Stoichiometric F/C demand of fluorocarbon etching of SiO₂

The statement. If silicon leaves the surface as SiF₄, and fractions b and c of the lattice oxygen leave as CO₂ and COF₂ with the rest as CO, film-free etching of SiO₂ consumes fluorine and carbon atoms in the ratio

R = 4(1 + c)/(2 − b).  (1)

The ratio is 2 for pure CO and 4 for pure CO₂ or pure COF₂.

1. At "the surface": where the atoms are counted

Take a flat, laterally uniform etch front and a control volume that moves with it. The lower face lies in undisturbed oxide. The upper face lies in the gas, just above any adsorbed or mixed layer. Let n be the number of SiO₂ formula units per unit volume of the solid and v the speed at which the front advances. In the frame of the front, oxide enters through the lower face with the flux

Γ = n v,  (2)

in formula units per area and time, and we take Γ > 0. Let N(X) be the number of atoms of element X per unit area inside the control volume. The premises are these.

(P1) The solid is stoichiometric SiO₂, and no carbon or fluorine crosses the lower face.

(P2) Apart from the products, the species that carry any of the four elements across the upper face are made of carbon, fluorine or both. They are called reactants.

(P3) The products are SiF₄, CO, CO₂ and COF₂. Their net outward fluxes, P₀, P₁, P₂ and P₃ in this order, are zero or positive.

(P4) The four inventories N(Si), N(O), N(C) and N(F) are constant in time.

2. At "consumes": arrivals minus departures

Let a reactant of species i, neutral or charged, contain kᵢ carbon atoms and fᵢ fluorine atoms. Let it arrive with flux Iᵢ and leave with flux Eᵢ, whether by reflection, desorption or sputtering. The net uptakes, counted positive toward the surface, are

J(C) = Σ kᵢ(Iᵢ − Eᵢ),  J(F) = Σ fᵢ(Iᵢ − Eᵢ).  (3)

The demand R is defined as the value of J(F)/J(C) under P1 to P4. A radical that arrives and leaves unchanged contributes nothing to (3). An Ar⁺ ion contributes nothing either, since it contains none of the four elements.

To separate uptake from arrival, suppose that the reactants are CF₂ and F, retained with net fractions σ₁ and σ₂ of their positive arriving fluxes. Then

J(F)/J(C) = 2 + σ₂I(F)/[σ₁I(CF₂)].

The arriving atoms stand in the ratio 2 + I(F)/I(CF₂), which differs from this whenever σ₁ ≠ σ₂. Equation (1) is therefore a condition on the net uptake, and turning it into a condition on the arriving fluxes requires the retained fractions as further data.

3. At "film-free": which quantity has to vanish

Chemical reactions conserve the atoms of each element, so each inventory changes by inflow minus outflow:

dN(Si)/dt = Γ − P₀,
dN(O)/dt = 2Γ − P₁ − 2P₂ − P₃,
dN(C)/dt = J(C) − P₁ − P₂ − P₃,
dN(F)/dt = J(F) − 4P₀ − 2P₃.  (4)

Each coefficient is the number of atoms of that element in the formula of the carrier. "Film-free" is taken to mean P4, which sets the four left sides to zero.

The inventories enter (4) through their time derivatives and not through their values. A fluorocarbon layer of constant thickness and composition thus leads to the same equations as a bare surface. The same holds for a periodic process in which each inventory returns to its starting value: the integral of dN/dt over a period is zero, so the balances apply to the fluxes averaged over that period.

4. At "fractions of the lattice oxygen": atoms, not molecules

Oxygen atoms enter at the rate 2Γ. Define a, b and c as the shares of these atoms that leave in CO, CO₂ and COF₂. A CO₂ molecule removes two oxygen atoms and each of the other two molecules removes one, so

a = P₁/(2Γ),  b = 2P₂/(2Γ),  c = P₃/(2Γ).

The oxygen balance in (4), divided by 2Γ, becomes a + b + c = 1. By P3 none of the three is negative, so the allowed pairs (b, c) fill the triangle b ≥ 0, c ≥ 0, b + c ≤ 1. The silicon balance gives P₀ = Γ. The product fluxes are then

P₀ = Γ,  P₁ = 2aΓ,  P₂ = bΓ,  P₃ = 2cΓ.  (5)

The three carbon-bearing fluxes add up to (2a + b + 2c)Γ. Substituting a = 1 − b − c turns this into (2 − b)Γ. The mole fractions of CO, CO₂ and COF₂ among these three products are therefore

y₁ = 2a/(2 − b),  y₂ = b/(2 − b),  y₃ = 2c/(2 − b).  (6)

To invert (6), solve the middle equation for b and note that 2 − b = 2/(1 + y₂). This gives

b = 2y₂/(1 + y₂),  c = y₃/(1 + y₂).

A product composition stated in mole fractions has to pass through these two relations before it is inserted in (1).

5. At "in the ratio": the derivation of (1)

Insert (5) in the carbon and fluorine balances of (4), with their left sides zero:

J(C) = P₁ + P₂ + P₃ = (2 − b)Γ,
J(F) = 4P₀ + 2P₃ = 4Γ + 4cΓ = 4(1 + c)Γ.  (7)

Since b ≤ 1 and Γ > 0, the carbon uptake is positive and we may divide by it. The flux Γ cancels, leaving

R = J(F)/J(C) = 4(1 + c)/(2 − b),

which is (1). It holds throughout the triangle of comment 4 under P1 to P4.

The fraction c is absent from the denominator because CO and COF₂ both spend one carbon atom per oxygen atom. The fraction b is absent from the numerator because CO and CO₂ both carry no fluorine. At given b and c the demand is independent of the etch rate and of the density of the oxide. Ion energy, temperature and pressure do not appear in (4), so within the premises any effect they have on R passes through b and c.

6. At "2 for pure CO and 4 for pure CO₂ or pure COF₂": the three corners

At the corners of the triangle, (7) gives the following amounts per formula unit. Pure CO (b = c = 0) takes 2 C and 4 F. Pure CO₂ (b = 1, c = 0) takes 1 C and 4 F. Pure COF₂ (b = 0, c = 1) takes 2 C and 8 F. The corresponding balanced equations are

SiO₂ + 2 CF₂ → SiF₄ + 2 CO,
SiO₂ + CF₄ → SiF₄ + CO₂,
SiO₂ + 2 CF₄ → SiF₄ + 2 COF₂.  (8)

Here CF₂ and CF₄ stand for the atoms consumed, in whichever species they arrive. The second and third equations share the ratio 4, although the third uses twice as much of each element per unit of oxide removed.

Multiply the three equations by a, b and c and add them. The carbon sum is 2a + b + 2c = 2 − b, and the fluorine sum is 4a + 4b + 8c = 4(1 + c), in agreement with (7). The amounts thus mix linearly with the oxygen fractions as weights. Their quotient is

R = (2·2a + 4·b + 4·2c)/(2a + b + 2c) = 2y₁ + 4y₂ + 4y₃.  (9)

The corner ratios 2, 4 and 4 must accordingly be averaged with the shares of the carbon as weights.

7. At the same phrase: why two different products give the same 4

Assign the formal oxidation numbers −1 to fluorine, −2 to oxygen and +4 to silicon. Carbon then has +2 in CO and +4 in both CO₂ and COF₂. The products are neutral, so the oxidation numbers carried out by them sum to zero:

4Γ − 2·2Γ + (2P₁ + 4P₂ + 4P₃) − J(F) = 0.

The silicon and oxygen terms cancel. Dividing the remainder by J(C) reproduces (9), so R is the mean oxidation number of the carbon in the products. With y₁ + y₂ + y₃ = 1 this becomes

R = 4 − 2y₁.  (10)

The bounds follow by subtracting in (1):

R − 2 = (2b + 4c)/(2 − b),  4 − R = 4a/(2 − b).  (11)

Neither right side is negative on the triangle, so 2 ≤ R ≤ 4. The lower bound is reached at the single point b = c = 0. The upper bound is reached along the whole edge a = 0, that is, for any mixture of CO₂ and COF₂ without CO.

Compared with CO₂, COF₂ gives the higher demand when it accompanies the same share a of CO, as the plot of (1) against a shows for the remaining oxygen leaving as COF₂ (b = 0), as CO₂ (c = 0) or in equal shares (b = c). The curves meet only at R = 4 for a = 0 and at R = 2 for a = 1, and every allowed mixture lies between the outer two, R = 4 − 2a and R = 4/(1 + a). The marked lines cross at the example of comment 12, a = 0.2 and R = 3.58, just below the COF₂ line.

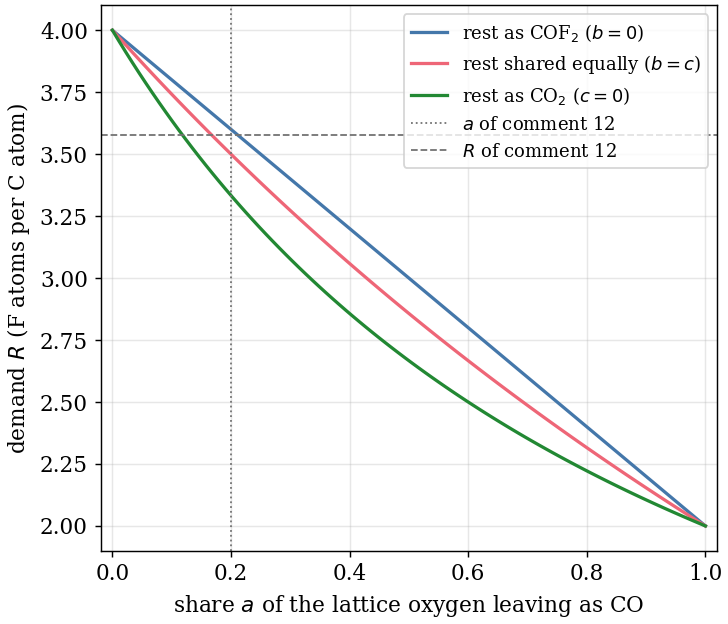

8. At "b and c": what conservation leaves open

For a given Γ, the four balances contain six unknowns, namely four product fluxes and two uptakes. Equations (5) and (7) solve them for any point of the triangle, so b and c are inputs which conservation does not determine. Their effects on the demand are

∂R/∂b = 4(1 + c)/(2 − b)²,  ∂R/∂c = 4/(2 − b),

each taken with the other fraction fixed, so that the added product replaces CO. Both derivatives are positive. Replacing CO by CO₂ raises R by saving carbon, whereas replacing CO by COF₂ raises R by spending fluorine.

A known R with 2 < R ≤ 4 confines the fractions to the straight segment

c = R(2 − b)/4 − 1,

which runs from b = 0, c = R/2 − 1 to b = 2 − 4/R, c = 0. By (10), the points of this segment share one CO mole fraction. The two uptakes per formula unit select a point on it, since (7) gives b = 2 − J(C)/Γ and c = J(F)/(4Γ) − 1.

9. At "film-free" again: an uptake that differs from the demand

Keep P1 to P3 and the constancy of the silicon and oxygen inventories, but let carbon and fluorine accumulate in a film with z fluorine atoms per carbon atom, where 0 ≤ z < 2. Write dN(C)/dt = G and dN(F)/dt = zG. Treat b and c as given, let R keep its value (1), and put r = J(F)/J(C) with J(C) > 0. The last two balances in (4) now read

J(C) = (2 − b)Γ + G,
rJ(C) = R(2 − b)Γ + zG.

Multiplying the first by R and subtracting the second eliminates Γ and gives (R − r)J(C) = (R − z)G. Since R ≥ 2 > z, we may divide by R − z and then substitute back:

G/J(C) = (R − r)/(R − z),
Γ/J(C) = (r − z)/[(2 − b)(R − z)].  (12)

For z < r < R the oxide is etched while the film grows. At fixed J(C), the etch flux falls to zero as r falls to z. For r > R the rate G is negative, a state that can last as long as there is film to consume. The demand R is thus the uptake ratio at which film growth changes sign. Because of the bounds in comment 7, no choice of b and c allows film-free etching with r below 2 or above 4.

10. At "SiF₄" and "lattice": what these two words contribute

Keep P1 and P4 and widen P2 and P3 in two ways. Let a fraction s of the silicon leave as SiF₂, and let w ≥ 0 oxygen atoms per formula unit be taken up from the gas. Put m = 1 + w/2, and let a, b and c now be shares of all 2m oxygen atoms.

The three carbon-bearing fluxes in (5) are each multiplied by m. The carbon demand per formula unit becomes m(2 − b). The silicon removes 4(1 − s) + 2s = 4 − 2s fluorine atoms and the COF₂ removes 4mc. The ratio is

R′ = [(4 − 2s)/m + 4c]/(2 − b).  (13)

It reduces to (1) at s = w = 0, and at fixed b and c it decreases as either s or w increases. For pure CO it equals (2 − s)/m, which is below 2 as soon as s or w is positive. The lower bound 2 therefore rests on both SiF₄ as the silicon product and the lattice as the oxygen source.

11. At "fluorine and carbon": both drawn from CF₄

Return to P1 to P4 and add three premises for a reactor in steady state. The feed is pure CF₄, all carbon from the net decomposition of CF₄ is consumed at the oxide, and the products are pumped away without further reaction.

By (7), each formula unit etched then requires the decomposition of 2 − b molecules of CF₄. These release 4(2 − b) fluorine atoms, of which 4(1 + c) go into the products. The difference is 4(1 − b − c) = 4a, so the overall equation is

SiO₂ + (2 − b) CF₄ → SiF₄ + 2a CO + b CO₂ + 2c COF₂ + 4a F.  (14)

The last term counts the surplus fluorine as atoms, whatever form it later takes. It amounts to two atoms per CO molecule. Under these premises CF₄ matches the demand when no CO is formed and leaves spare fluorine otherwise.

If each decomposed molecule is split into CF₂ + 2 F, the surface takes up all 2 − b of the CF₂ radicals and needs 4(1 + c) − 2(2 − b) = 2b + 4c free fluorine atoms with them. This is R − 2 atoms per radical, by (11). Of the 2(2 − b) free atoms available, 4a again remain.

12. Numerical illustration: a CF₄ plasma with mostly COF₂ as product

Take a model oxide with an assumed density of 2.2 × 10²² formula units per cm³ and assumed oxygen fractions b = 0.1 and c = 0.7, so that a = 0.2. The results below belong to this model. Let an exposed area of 100 cm² be etched at 5 nm/s, with a feed of 2 × 10¹⁹ CF₄ molecules per second, under the premises of comment 11.

By (6), the carbon-bearing products are 73.7 % COF₂, 21.1 % CO and 5.3 % CO₂. Equation (14) becomes

SiO₂ + 1.9 CF₄ → SiF₄ + 0.4 CO + 0.1 CO₂ + 1.4 COF₂ + 0.8 F.

By (2), the oxide flux is Γ = 1.10 × 10¹⁶ cm⁻² s⁻¹. By (7), the uptakes are J(C) = 2.09 × 10¹⁶ cm⁻² s⁻¹ and J(F) = 7.48 × 10¹⁶ cm⁻² s⁻¹. Over the exposed area the etching uses 2.09 × 10¹⁸ CF₄ molecules per second, which is 10.4 % of the feed, and it leaves 8.80 × 10¹⁷ fluorine atoms per second unconsumed.

Each formula unit takes 6.8 fluorine atoms and 1.9 carbon atoms, so the demand is

R = 6.8/1.9 = 3.58.

Equation (10), with y₁ = 0.211, gives the same value. A surface supplied with CF₂ and F stays film-free by retaining 1.58 free fluorine atoms per retained radical. The demand lies below the F/C ratio 4 of the feed gas by 0.421, so 10.5 % of the fluorine released from the decomposed CF₄ is left over.